\section{Growth law of a van Arkel--de Boer filament}

\subsection{Model, conventions and result}

A long chromium filament of radius $r(t)$ lies on the axis of a tube. The inner wall of the tube, at radius $R$, carries the chromium feed. Chromium travels through an argon carrier as dilute CrI$_2$ vapour, which is taken as the sole metal-bearing species of the gas. The reaction
\begin{equation}
\mathrm{CrI_2(g)} \rightleftharpoons \mathrm{Cr(s)} + \mathrm{I_2(g)}
\end{equation}
runs to the right at the filament and to the left at the wall. Each CrI$_2$ molecule carries one chromium atom, so the amount of metal in the gas equals the amount of CrI$_2$.

Let $\rho$ be the distance from the axis and $c(\rho,t)$ the amount of metal per volume of gas. The boundary concentrations are held constant:
\begin{equation}
c(R,t)=c_{\mathrm w},\qquad c(r(t),t)=c_{\mathrm f},\qquad
\Delta c=c_{\mathrm w}-c_{\mathrm f}>0 .
\label{eq:bc}
\end{equation}
The metal moves by Fick diffusion with a constant, uniform diffusivity $D$, so its flux density towards the axis is $D\,\partial c/\partial\rho$. Bulk flow of the gas and thermal diffusion are set to zero. The deposit is compact and has the molar volume $V_{\mathrm m}$. Growth starts at $t=0$ from the radius $r_0$, with $0<r_0<r<R$.

The growth law to be derived is
\begin{equation}
t=\frac{F(r)-F(r_0)}{V_{\mathrm m}D\,\Delta c},\qquad
F(r)=\frac{r^2}{2}\ln\frac{R}{r}+\frac{r^2}{4}.
\label{eq:law}
\end{equation}
The first derivation solves for the steady concentration profile and integrates the resulting growth rate. The second starts from the time-dependent diffusion equation and follows a weighted inventory of metal, without solving for any profile.

\subsection{First derivation: steady flux and separation of variables}

\paragraph{Flux at a fixed filament radius.}
In a steady state no metal accumulates between two coaxial cylinders in the gas. The amount of metal that crosses a cylinder of radius $\rho$ inwards, per time and per length of filament, is therefore the same for every $\rho$:
\begin{equation}
N=2\pi\rho D\,\frac{dc}{d\rho}=\text{constant in }\rho .
\label{eq:shell}
\end{equation}
Division by $\rho$ and integration from the filament to the wall give
\begin{equation}
N\int_r^R\frac{d\rho}{\rho}=2\pi D\int_{c_{\mathrm f}}^{c_{\mathrm w}}dc ,
\end{equation}
and hence
\begin{equation}
N=\frac{2\pi D\,\Delta c}{\ln(R/r)} .
\label{eq:flux}
\end{equation}
Integration from the filament to an intermediate radius gives the corresponding profile:
\begin{equation}
c(\rho)=c_{\mathrm f}+\Delta c\,\frac{\ln(\rho/r)}{\ln(R/r)} .
\label{eq:profile}
\end{equation}
It takes the values $c_{\mathrm f}$ at $\rho=r$ and $c_{\mathrm w}$ at $\rho=R$.

\paragraph{Growth rate.}
The filament contains the amount $\pi r^2/V_{\mathrm m}$ of metal per length. The quasi-steady premise is that Eq.~(\ref{eq:flux}) holds at each instant with the current radius. A second premise is that the metal already present in the gas swept by the advancing surface is left out of the balance. The arriving flux then equals the rate at which the solid gains metal:
\begin{equation}
\frac{d}{dt}\left(\frac{\pi r^2}{V_{\mathrm m}}\right)
=\frac{2\pi r}{V_{\mathrm m}}\frac{dr}{dt}
=\frac{2\pi D\,\Delta c}{\ln(R/r)} .
\end{equation}
The growth rate is therefore
\begin{equation}
\frac{dr}{dt}=\frac{V_{\mathrm m}D\,\Delta c}{r\ln(R/r)} .
\label{eq:rate}
\end{equation}

\paragraph{Integration.}
Separation of the variables gives
\begin{equation}
V_{\mathrm m}D\,\Delta c\;t=\int_{r_0}^{r}a\ln\frac{R}{a}\,da .
\label{eq:sep}
\end{equation}
In the integration by parts, $a$ is integrated to $a^2/2$, and the derivative of $\ln(R/a)$ is $-1/a$. Thus
\begin{equation}
\int_{r_0}^{r}a\ln\frac{R}{a}\,da
=\left[\frac{a^2}{2}\ln\frac{R}{a}\right]_{r_0}^{r}
+\int_{r_0}^{r}\frac{a}{2}\,da
=F(r)-F(r_0) .
\end{equation}
Division by $V_{\mathrm m}D\,\Delta c$ gives Eq.~(\ref{eq:law}).

\paragraph{Course of the growth rate.}
The denominator of Eq.~(\ref{eq:rate}) has the derivative $\ln(R/r)-1$ with respect to $r$. This is positive for $r<R/e$ and negative for $r>R/e$. The filament consequently grows ever more slowly until its radius reaches $R/e$, and faster again beyond it. Below $R/e$ the larger circumference to be covered outweighs the shorter diffusion path; above $R/e$ the order is reversed.

The growth rate falls steeply while the filament is thin, passes through a broad minimum at $r=R/e$ and rises again as the surface nears the wall. The curve shows Eq.~(\ref{eq:rate}) in units of $V_{\mathrm m}D\,\Delta c/R$ against $r/R$, with $R$, $V_{\mathrm m}$, $D$ and $\Delta c$ held fixed.

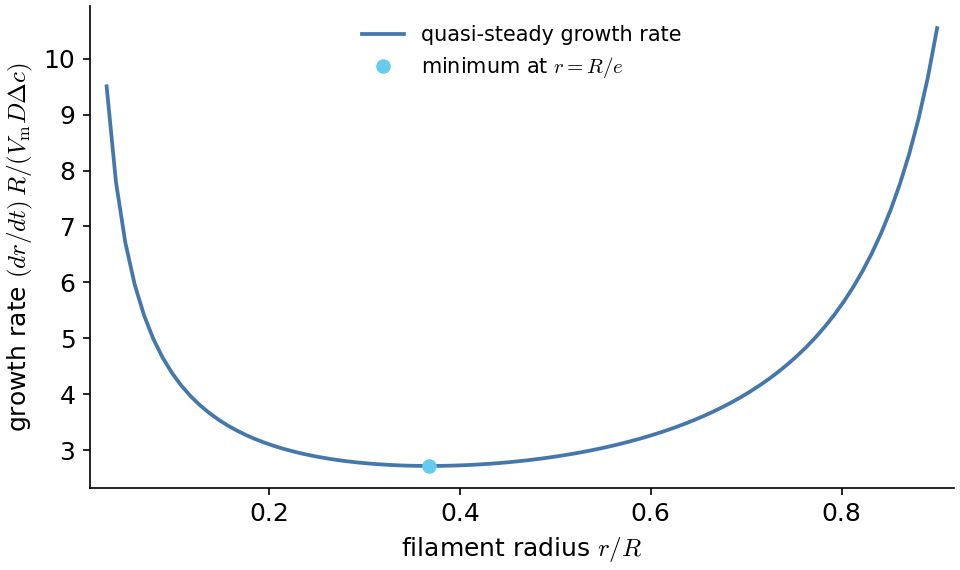

\subsection{Second derivation: a weighted inventory of metal}

\paragraph{Time-dependent problem.}
The concentration now obeys the diffusion equation in the gas,
\begin{equation}
\frac{\partial c}{\partial t}=\frac{D}{\rho}\frac{\partial}{\partial\rho}
\left(\rho\,\frac{\partial c}{\partial\rho}\right),\qquad r(t)<\rho<R ,
\label{eq:diff}
\end{equation}
with the boundary values of Eq.~(\ref{eq:bc}). During a short time $dt$ the surface advances by $\dot r\,dt$. Per surface area, the swept layer held the amount $c_{\mathrm f}\dot r\,dt$ as gas and holds $\dot r\,dt/V_{\mathrm m}$ as solid. Diffusion supplies the difference, so that
\begin{equation}
\left(\frac{1}{V_{\mathrm m}}-c_{\mathrm f}\right)\dot r
=D\left.\frac{\partial c}{\partial\rho}\right|_{\rho=r} .
\label{eq:stefan}
\end{equation}

\paragraph{Weight and inventory.}
Take the weight
\begin{equation}
w(\rho)=\ln\frac{R}{\rho},\qquad \rho\,w'(\rho)=-1,\qquad w(R)=0 .
\end{equation}
Because $\rho w'$ is constant, $w$ satisfies the steady radial diffusion equation. Because $w$ vanishes at the wall, the unknown flux entering there will drop out. The weighted amounts of metal in the deposit and in the gas, each divided by $2\pi$ and taken per length, are
\begin{equation}
S(t)=\frac{1}{V_{\mathrm m}}\int_{r_0}^{r(t)}\rho\,w\,d\rho ,\qquad
G(t)=\int_{r(t)}^{R}c\,\rho\,w\,d\rho .
\label{eq:SG}
\end{equation}

\paragraph{Rate of change.}
Differentiation of $G$ gives a contribution from the moving lower limit and one from $\partial c/\partial t$:
\begin{equation}
\frac{dG}{dt}=-\dot r\,r\,w(r)\,c(r,t)
+D\int_r^R w\,\frac{\partial}{\partial\rho}
\left(\rho\,\frac{\partial c}{\partial\rho}\right)d\rho .
\end{equation}
Two integrations by parts transform the last integral. Since $\rho w'$ is constant, no integral remains:
\begin{equation}
\int_r^R w\,\frac{\partial}{\partial\rho}
\left(\rho\,\frac{\partial c}{\partial\rho}\right)d\rho
=\left[w\rho\,\frac{\partial c}{\partial\rho}-c\,\rho w'\right]_r^R
=c(R,t)-c(r,t)-r\,w(r)\left.\frac{\partial c}{\partial\rho}\right|_{r} .
\end{equation}
Hence
\begin{equation}
\frac{dG}{dt}=D\,[c(R,t)-c(r,t)]-r\,w(r)
\left[D\left.\frac{\partial c}{\partial\rho}\right|_{r}+\dot r\,c(r,t)\right] .
\label{eq:dG}
\end{equation}
By Eq.~(\ref{eq:stefan}) the last bracket equals $\dot r/V_{\mathrm m}$. The deposit gains weighted metal at the rate $dS/dt=r\,w(r)\,\dot r/V_{\mathrm m}$, which cancels the second term of Eq.~(\ref{eq:dG}) in the sum. With the constant boundary values,
\begin{equation}
\frac{d}{dt}(S+G)=D\,\Delta c .
\end{equation}
Since $S(0)=0$, integration over time gives
\begin{equation}
S(t)+G(t)-G(0)=D\,\Delta c\;t .
\label{eq:exact}
\end{equation}
This identity holds for the time-dependent problem, whatever the initial profile.

\paragraph{Evaluation of the deposit term.}
Write $w(\rho)=\int_\rho^R d\sigma/\sigma$ and exchange the order of integration. For a given $\sigma$, the variable $\rho$ runs from $r_0$ to the smaller of $\sigma$ and $r$. The range of $\sigma$ therefore splits at $r$:
\begin{equation}
V_{\mathrm m}S=\int_{r_0}^{r}\frac{\sigma^2-r_0^2}{2\sigma}\,d\sigma
+\frac{r^2-r_0^2}{2}\int_r^R\frac{d\sigma}{\sigma} .
\end{equation}
The two integrals give
\begin{equation}
V_{\mathrm m}S=\frac{r^2-r_0^2}{4}-\frac{r_0^2}{2}\ln\frac{r}{r_0}
+\frac{r^2-r_0^2}{2}\ln\frac{R}{r} .
\end{equation}
The terms with $r_0^2$ and a logarithm combine to $-(r_0^2/2)\ln(R/r_0)$, and therefore
\begin{equation}
V_{\mathrm m}S=F(r)-F(r_0) .
\label{eq:S}
\end{equation}

\paragraph{Bound on the gas term.}
Let the initial concentration lie between $c_{\mathrm f}$ and $c_{\mathrm w}$, with $c_{\mathrm f}\ge0$ and $V_{\mathrm m}c_{\mathrm f}<1$. The maximum principle for the diffusion equation keeps $c$ in the same interval at later times. The filament surface then has the lowest concentration, the gradient there is not negative, and Eq.~(\ref{eq:stefan}) gives $\dot r\ge0$. The same exchange of integrations, with limits $r$ and $R$, yields
\begin{equation}
0\le G(t)\le c_{\mathrm w}\int_r^R\rho\,w\,d\rho
=c_{\mathrm w}\left[\frac{R^2}{4}-F(r)\right]
\le c_{\mathrm w}\left[\frac{R^2}{4}-F(r_0)\right] .
\end{equation}
The last step uses $r\ge r_0$: the integral of the positive function $\rho w$ over the shorter interval is not the larger one. Both $G(t)$ and $G(0)$ lie between zero and the final bound, and so does the magnitude of their difference.

Let $t_F$ denote the time given by Eq.~(\ref{eq:law}). Equations~(\ref{eq:exact}) and (\ref{eq:S}) then imply
\begin{equation}
\frac{|t-t_F|}{t_F}\le\varepsilon,\qquad
\varepsilon=V_{\mathrm m}c_{\mathrm w}\,
\frac{R^2/4-F(r_0)}{F(r)-F(r_0)} .
\label{eq:eps}
\end{equation}
For fixed radii, $\varepsilon$ tends to zero with $V_{\mathrm m}c_{\mathrm w}$, the ratio of the metal concentration in the gas at the wall to that in the solid. In this limit $t/t_F$ tends to one, which is the growth law of Eq.~(\ref{eq:law}).

\subsection{What each route assumes}

\paragraph{Both routes.}
Both use a long coaxial geometry without axial or angular variation, constant boundary concentrations, a constant and uniform $D$, and a compact deposit of constant molar volume. Both exclude bulk flow, thermal diffusion, and reactions that create or remove CrI$_2$ within the gas. Neither needs equilibrium at the surfaces: constant $c_{\mathrm w}$ and $c_{\mathrm f}$ suffice. Both also hold the radius $R$ of the feed surface fixed.

\paragraph{First route.}
The steady profile is assumed to establish itself at each filament radius. The metal in the swept gas is also left out. If it is retained while the steady profile is kept, $1/V_{\mathrm m}$ in the growth balance becomes $1/V_{\mathrm m}-c_{\mathrm f}$, and the calculated time is multiplied by $1-V_{\mathrm m}c_{\mathrm f}$.

\paragraph{Second route.}
No steady profile is assumed, and the swept gas is included. A small $\varepsilon$ suffices for the reduction to Eq.~(\ref{eq:law}); the bound is derived for initial concentrations in the stated interval. This route thus replaces the quasi-steady premise by a condition on the metal content of the gas.

\paragraph{Fixed feed surface.}
The effect of this shared premise can be calculated for a compact feed layer with the same molar volume as the deposit. In the quasi-steady treatment, conservation of metal moves the feed surface from $R$ to $\sqrt{R^2+r^2-r_0^2}$. With this radius in the logarithm of Eq.~(\ref{eq:sep}), the time increases by
\begin{equation}
\delta t=\frac{R^2}{4V_{\mathrm m}D\,\Delta c}
\left[(1+y)\ln(1+y)-y\right],\qquad y=\frac{r^2-r_0^2}{R^2} .
\label{eq:wall}
\end{equation}
It follows from $\int_{r_0}^{r}(a/2)\ln[1+(a^2-r_0^2)/R^2]\,da$ with $(a^2-r_0^2)/R^2$ as the new variable.

\paragraph{Numerical evaluation.}
Consider a model filament that grows from $r_0=$ 0.25 mm to $r=$ 2 mm in a tube with $R=$ 25 mm. The assumed parameters are $V_{\mathrm m}=$ 7 cm$^3$\,mol$^{-1}$, $D=$ 10 cm$^2$\,s$^{-1}$, $c_{\mathrm w}=$ 0.012 mol\,m$^{-3}$ and $c_{\mathrm f}=$ 0.002 mol\,m$^{-3}$. Equation~(\ref{eq:law}) gives a growth time of 8.42 × 10⁴ s. The growth rate falls from 60.8 nm\,s$^{-1}$ at the start to 13.9 nm\,s$^{-1}$ at the end, in accord with a final radius below $R/e$.

For these parameters $\varepsilon$ is 2.23 parts per million, and $V_{\mathrm m}c_{\mathrm f}$ is 14 parts per billion. A receding compact feed layer lengthens the growth time by 0.0525 per cent according to Eq.~(\ref{eq:wall}). In this model the recession of the feed surface therefore changes the time by more than the storage of metal in the gas can.